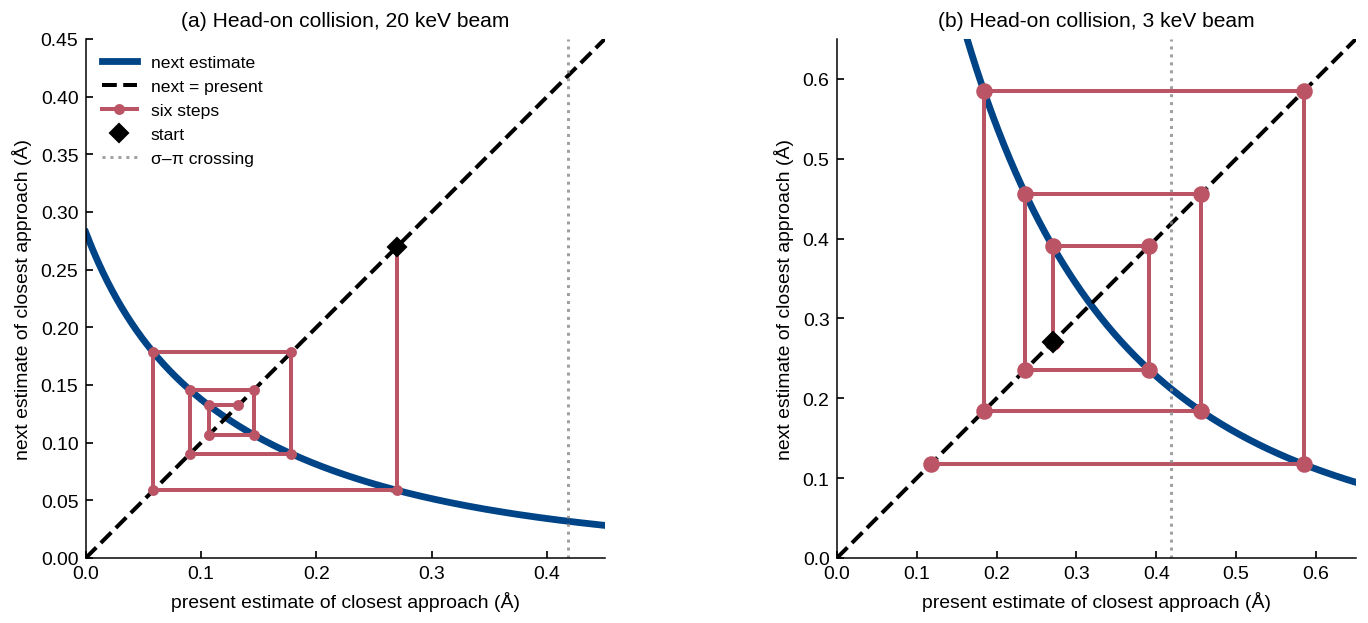

Two silicon atoms, one at rest, meet head-on under the ZBL screened repulsion $V(r)$. Both runs start at 0.27 Å. In (a) the red path winds in towards the crossing of blue and dashed; in (b) it winds out, though it starts much nearer its crossing.

Half the beam energy $E$ is relative motion, so the atoms turn where $V=E/2$. The blue curve is that condition rearranged:

$$r_{\rm next}=\frac{2\,r\,V(r)}{E}.$$

Suppose that locally $V\propto r^{-p}$. Then $r_{\rm next}\propto r^{1-p}$, and the slope at the crossing is $1-p$. Each stroke should be about $p-1$ times as long as the one before. So the winding measures how steep the repulsion is, and the changeover comes at $p=2$.

Measure it with the vertical strokes:

- (b), first three: about 0.12, 0.155 and 0.22 Å. They grow by roughly 1.35 each time, so $p\approx2.35$.
- (a), last three: they shrink to roughly 0.7 each time, so $p\approx1.7$.

Bare nuclei would give $p=1$ everywhere. The excess is screening, and it is larger at the wider turning point.

Test this without using the strokes. The two crossings are points on $V(r)$ itself, at energies in the ratio 20/3. I read the distance in (b) as 2.6 times that in (a), so the mean exponent between them is

$$\bar p=\frac{\ln(20/3)}{\ln 2.6}\approx2.0.$$

Midway between 1.7 and 2.35 is also 2.0. The explanation holds.

Now the force at the turning point, which no axis shows. For a local power law it is

$$F=\frac{pV}{r}=\frac{pE}{2r}.$$

For (b), $pE/2\approx2.35\times1500\ \text{eV}\approx3500$ eV. Divided by the distance at the crossing, this gives about $1.1\times10^4$ eV/Å. The path that runs away has still supplied the exponent.

To do next: the same for (a). The smaller $p$ lowers the force, but $E$ and $r$ both raise it. By what factor does it beat (b)?